## Abnormal growth of a grain with a mobility or energy advantage

A grain grows abnormally when its radius increases faster, in proportion, than the length scale of the grains around it. The quantity to follow is therefore the ratio of the grain's radius to that scale. The derivation first fixes how the matrix coarsens, and then follows one grain whose boundary has a different mobility or energy.

### Premises and conventions

1. Grains are treated as spheres of radius $R$ in three dimensions. Matrix boundaries have energy $\gamma$ per area and mobility $M$, both constant in time and independent of orientation.
2. A boundary moves with velocity $v=M\,\Delta P$, where $\Delta P$ is the net pressure on it. Velocity and pressure are positive when the grain grows.
3. The surroundings pull on every grain with the same outward pressure $P(t)$, whatever the size, boundary energy or mobility of that grain. This is the mean-field premise.
4. No particles, pores, solute drag or free surfaces oppose the motion, so the matrix is unpinned.
5. The total volume of the grains is conserved, and the initial population has a finite largest grain.
6. The special grain is so rare that it does not alter the matrix. Its whole boundary has mobility $\mu M$ and energy $\Gamma\gamma$, with constant positive ratios $\mu$ and $\Gamma$.

### Rate law of a matrix grain

The boundary energy of a sphere is $4\pi R^2\gamma$. A radius increase $dR$ raises it by $8\pi R\gamma\,dR$ and sweeps the volume $4\pi R^2dR$. The energy cost per swept volume is the inward pressure $2\gamma/R$, so

$$\frac{dR}{dt}=M\left(P-\frac{2\gamma}{R}\right).$$

Define the critical radius $R_c$ as the radius at which a matrix grain neither grows nor shrinks. Then $P=2\gamma/R_c$ and

$$\frac{dR}{dt}=2M\gamma\left(\frac1{R_c}-\frac1R\right). \tag{1}$$

Volume conservation determines $R_c$. A vanishing grain has zero volume at the moment it disappears, so the volume changes of the existing grains must add to zero, $\langle R^2\,dR/dt\rangle=0$. With (1) this gives

$$R_c=\frac{\langle R^2\rangle}{\langle R\rangle}, \tag{2}$$

where the averages are taken over the number of grains.

### Coarsening of the matrix in scaled form

Let $R_c$ increase without bound, and write

$$u=\frac{R}{R_c},\qquad s=\ln\frac{R_c(t)}{R_c(0)},\qquad \beta=\frac{2M\gamma}{R_c\,dR_c/dt}.$$

The quotient rule gives

$$\frac{du}{dt}=\frac{1}{R_c}\frac{dR}{dt}-\frac{u}{R_c}\frac{dR_c}{dt}.$$

Dividing by $ds/dt=(dR_c/dt)/R_c$ and inserting (1),

$$\frac{du}{ds}=\beta\left(1-\frac1u\right)-u
=\sqrt\beta\left(\sqrt\beta-2\right)-\frac{(u-\sqrt\beta)^2}{u}. \tag{3}$$

The second form follows by completing the square. Its first term is the largest value that the rate can take.

Suppose that $\beta$ tends to a positive limit as the matrix coarsens. Three cases arise.

**Limit below 4.** The first term in (3) eventually stays below some negative number. Every scaled radius then falls at no less than a fixed rate. Since the largest grain is finite, all grains vanish within a finite interval of $s$. This contradicts volume conservation.

**Limit above 4.** The rate (3) has two zeros,

$$u_\pm=\frac{\beta\pm\sqrt{\beta^2-4\beta}}2.$$

It is positive between them and negative outside them, so $u_-$ repels and $u_+$ attracts. A class of grains with fixed number density that settles at $u_+$ would occupy a volume fraction growing as $R_c^3$, which cannot continue at fixed total volume. The alternative is a population whose surviving edge rests at the repelling point $u_-$. An arbitrarily small upward displacement sends a grain from there towards $u_+$. We add the premise that the long-time state must not depend on such tuning, which excludes this case.

**Limit equal to 4.** This is the remaining value. If $\beta$ approaches it from below, the rate at $u=2$ is $(\beta-4)/2<0$, so no fixed point holds a grain there during the approach.

We therefore take the matrix to be in its limiting state, $\beta=4$. The definition of $\beta$ then gives

$$R_c\frac{dR_c}{dt}=\frac{M\gamma}{2},\qquad
R_c^2(t)=R_c^2(0)+M\gamma t. \tag{4}$$

### The matrix size distribution

At $\beta=4$ the scaled rate is

$$w(u)=4\left(1-\frac1u\right)-u=-\frac{(2-u)^2}{u}. \tag{5}$$

Let $\phi(u)$ be the stationary, normalised number distribution. Grains above $u=2$ cannot cross that point under (5), so their number would stay fixed while the total number falls. Stationarity therefore requires $\phi=0$ for $u>2$.

At fixed $\phi$ and fixed total volume, the number of grains varies as $R_c^{-3}=R_c(0)^{-3}e^{-3s}$. Conservation of number along the size axis, $\partial_s(e^{-3s}\phi)+\partial_u(e^{-3s}\phi w)=0$, becomes

$$\frac{d(\phi w)}{du}=3\phi. \tag{6}$$

Hence

$$\frac{d\ln(\phi|w|)}{du}=\frac3w=-\frac{3u}{(2-u)^2}.$$

Since $u/(2-u)^2$ is the derivative of $2/(2-u)+\ln(2-u)$, integration and division by $|w|$ give

$$\phi(u)=\frac{C\,u}{(2-u)^5}\exp\left(-\frac6{2-u}\right),\qquad 0<u<2.$$

Integrating (6) from 0 to 2 fixes $C$. The product $\phi w$ vanishes at $u=2$ and equals $-Ce^{-3}/8$ at $u=0$. Normalisation requires $Ce^{-3}/8=3$, so $C=24e^3$.

This distribution also satisfies (2). Multiply (6) by $u^3$ and integrate by parts. The boundary terms vanish, leaving $-\langle u^2w\rangle=\langle u^3\rangle$. With (5) this reduces to $\langle u^2\rangle=\langle u\rangle$, which is (2) in scaled form.

Multiplying (6) by $u^2$ instead gives $-2\langle uw\rangle=3\langle u^2\rangle$, or $8-8\langle u\rangle=\langle u^2\rangle$. The two relations together yield

$$\langle u\rangle=\frac89,\qquad \langle R\rangle=\frac89R_c. \tag{7}$$

Integrating (6) from $x$ to 2 gives the number fraction of matrix grains with scaled radius above $x$:

$$F(x)=-\frac{\phi(x)w(x)}3=\frac{8e^3}{(2-x)^3}\exp\left(-\frac6{2-x}\right),\qquad 0\le x<2. \tag{8}$$

### Equation for the special grain

The surroundings of the special grain are ordinary matrix, so they exert the pressure $2\gamma/R_c$. Its own boundary contributes the inward pressure $2\Gamma\gamma/R$. Multiplying the difference by the mobility $\mu M$,

$$\frac{dR}{dt}=2\mu M\gamma\left(\frac1{R_c}-\frac{\Gamma}{R}\right). \tag{9}$$

Let $\rho=R/R_c$. The quotient rule, with $dR_c/dt=M\gamma/(2R_c)$ from (4), gives

$$\frac{d\rho}{dt}=\frac{2\mu M\gamma}{R_c^2}\left(1-\frac\Gamma\rho\right)-\frac{M\gamma}{2R_c^2}\rho.$$

Since $ds/dt=M\gamma/(2R_c^2)$,

$$\boxed{\frac{d\rho}{ds}=4\mu\left(1-\frac\Gamma\rho\right)-\rho} \tag{10}$$

For a mobility advantage alone, $\Gamma=1$, the right side is $4\mu(1-1/\rho)-\rho$.

### Condition for abnormal growth

Completing the square in (10) gives

$$\frac{d\rho}{ds}=4\sqrt\mu\left(\sqrt\mu-\sqrt\Gamma\right)-\frac{\left(\rho-2\sqrt{\mu\Gamma}\right)^2}{\rho}. \tag{11}$$

The last term is never positive. Relative growth is therefore possible at some size if and only if

$$\mu>\Gamma. \tag{12}$$

At equal boundary energy the condition is $\mu>1$. At equal mobility it is $\Gamma<1$. A higher boundary energy can be offset by a mobility ratio that exceeds the energy ratio.

For a grain distinguished by size alone, $\mu=\Gamma=1$ and (11) becomes

$$\frac{d\rho}{ds}=-\frac{(\rho-2)^2}{\rho}\le0. \tag{13}$$

Such a grain does not gain on the matrix from any starting size. If it starts above $\rho=2$, its absolute radius increases by (1), while its relative radius falls towards 2. Size advantage alone thus gives no abnormal growth under the stated premises.

### Threshold and saturation

For $\mu>\Gamma$, setting (10) to zero gives $\rho^2-4\mu\rho+4\mu\Gamma=0$, with roots

$$\boxed{\rho_\pm=2\mu\pm2\sqrt{\mu(\mu-\Gamma)}} \tag{14}$$

The rate factorises as

$$\frac{d\rho}{ds}=\frac{(\rho-\rho_-)(\rho_+-\rho)}{\rho}. \tag{15}$$

Its sign settles the fate of the grain:

- For $\rho<\rho_-$ the relative radius falls, and the grain eventually vanishes.
- For $\rho_-<\rho<\rho_+$ the relative radius rises towards $\rho_+$.
- For $\rho>\rho_+$ the relative radius falls towards $\rho_+$.

The lower root is a threshold and the upper root is the saturation value. At saturation $R=\rho_+R_c$, so the grain and the matrix coarsen in constant proportion. For $\Gamma=1$ the saturation value is $2\mu+2[\mu(\mu-1)]^{1/2}$.

The product of the roots is $4\mu\Gamma$, which gives

$$\rho_-=\frac{2\Gamma}{1+\sqrt{1-\Gamma/\mu}},\qquad \Gamma<\rho_-<2\Gamma.$$

For $\Gamma=1$ the threshold therefore lies below 2, inside the range of the matrix distribution. A matrix grain with $\rho_-<\rho<2$ starts to grow abnormally if its boundary acquires the higher mobility. From (14), the saturation value obeys $2\mu<\rho_+<4\mu$.

The threshold $\rho_-$ is compared with the saturation value $\rho_+$ as the mobility ratio $\mu$ varies, with the energy ratio held at an assumed value of $\Gamma=$ 1. The two curves meet at $\rho=2$ when $\mu=1$. With increasing $\mu$ the threshold falls and the saturation value rises, so the range of relative sizes in which the grain gains on the matrix widens in both directions.

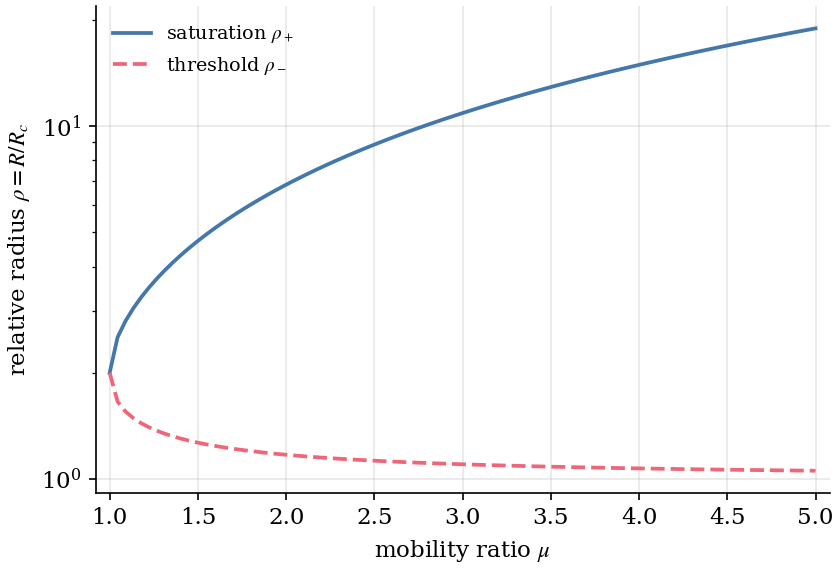

### Time needed to reach a given relative size

For a start between the roots, inversion of (15) and partial fractions give

$$\frac{ds}{d\rho}=\frac{1}{\rho_+-\rho_-}\left(\frac{\rho_-}{\rho-\rho_-}+\frac{\rho_+}{\rho_+-\rho}\right).$$

Integration from $\rho_0$ to $\rho_1$, with $\rho_-<\rho_0<\rho_1<\rho_+$, yields

$$s_1=\frac{1}{\rho_+-\rho_-}\left[\rho_-\ln\frac{\rho_1-\rho_-}{\rho_0-\rho_-}+\rho_+\ln\frac{\rho_+-\rho_0}{\rho_+-\rho_1}\right]. \tag{16}$$

The matrix has then coarsened to $R_c=R_c(0)e^{s_1}$, and (4) gives the time

$$t_1=\frac{R_c^2(0)}{M\gamma}\left(e^{2s_1}-1\right). \tag{17}$$

As $\rho_1\to\rho_+$, $s_1$ diverges logarithmically. Saturation is approached but not reached in finite time.

For comparison, a grain with $\mu=\Gamma=1$ that starts at $\rho_0<2$ follows (13). Its relative radius $\rho_n$ after the same matrix coarsening satisfies

$$\frac{2}{2-\rho_n}+\ln(2-\rho_n)=\frac{2}{2-\rho_0}+\ln(2-\rho_0)-s_1, \tag{18}$$

provided that it has not yet vanished.

### Numerical illustration: a Ca-doped alumina layer

Consider a model polycrystalline dielectric layer of Ca-doped alumina, held at constant temperature. A complexion is a boundary state with its own structure and composition. In the model, the whole boundary of one grain has changed to a complexion of higher mobility, while the matrix boundaries have not.

All material parameters here are assumed. The layer thickness is 200 µm, the initial critical radius is 1 µm, the matrix boundary energy is 1 J/m², and the matrix mobility is 10⁻¹⁶ m⁴/(J s). The complexion has mobility ratio $\mu=$ 5 and energy ratio $\Gamma=$ 1. The special grain starts at the assumed relative radius $\rho_0=$ 1.5.

By (7), the initial mean radius of the matrix is 0.889 µm. Equation (14) gives the threshold $\rho_-=$ 1.06 and the saturation value $\rho_+=$ 18.9. The starting size lies above the threshold, so the grain grows abnormally. If complexion changes were rare and struck matrix grains irrespective of size, (8) gives a number fraction of 0.332 of the struck grains that would lie above the threshold.

An assumed energy ratio of 0.9 shows the effect of an energy advantage, alone and combined with the mobility advantage:

| Mobility ratio $\mu$ | Energy ratio $\Gamma$ | Threshold $\rho_-$ | Saturation $\rho_+$ |
|---|---|---|---|
| 5 | 1 | 1.06 | 18.9 |
| 1 | 0.9 | 1.37 | 2.63 |
| 5 | 0.9 | 0.945 | 19.1 |

Now return to the grain with the mobility advantage alone, and ask when it reaches $\rho_1=$ 10. Equation (16) gives $s_1=$ 0.885. The critical radius of the matrix has then risen to 2.42 µm, and the special grain has radius 24.2 µm. Its diameter is still smaller than the layer thickness. By (17), this takes 4.87 × 10⁴ s.

An ordinary grain with the same starting size has, by (18), the relative radius $\rho_n=$ 1.27 at that time. Its relative size has fallen, while that of the grain with the mobile complexion has risen from 1.5 to 10.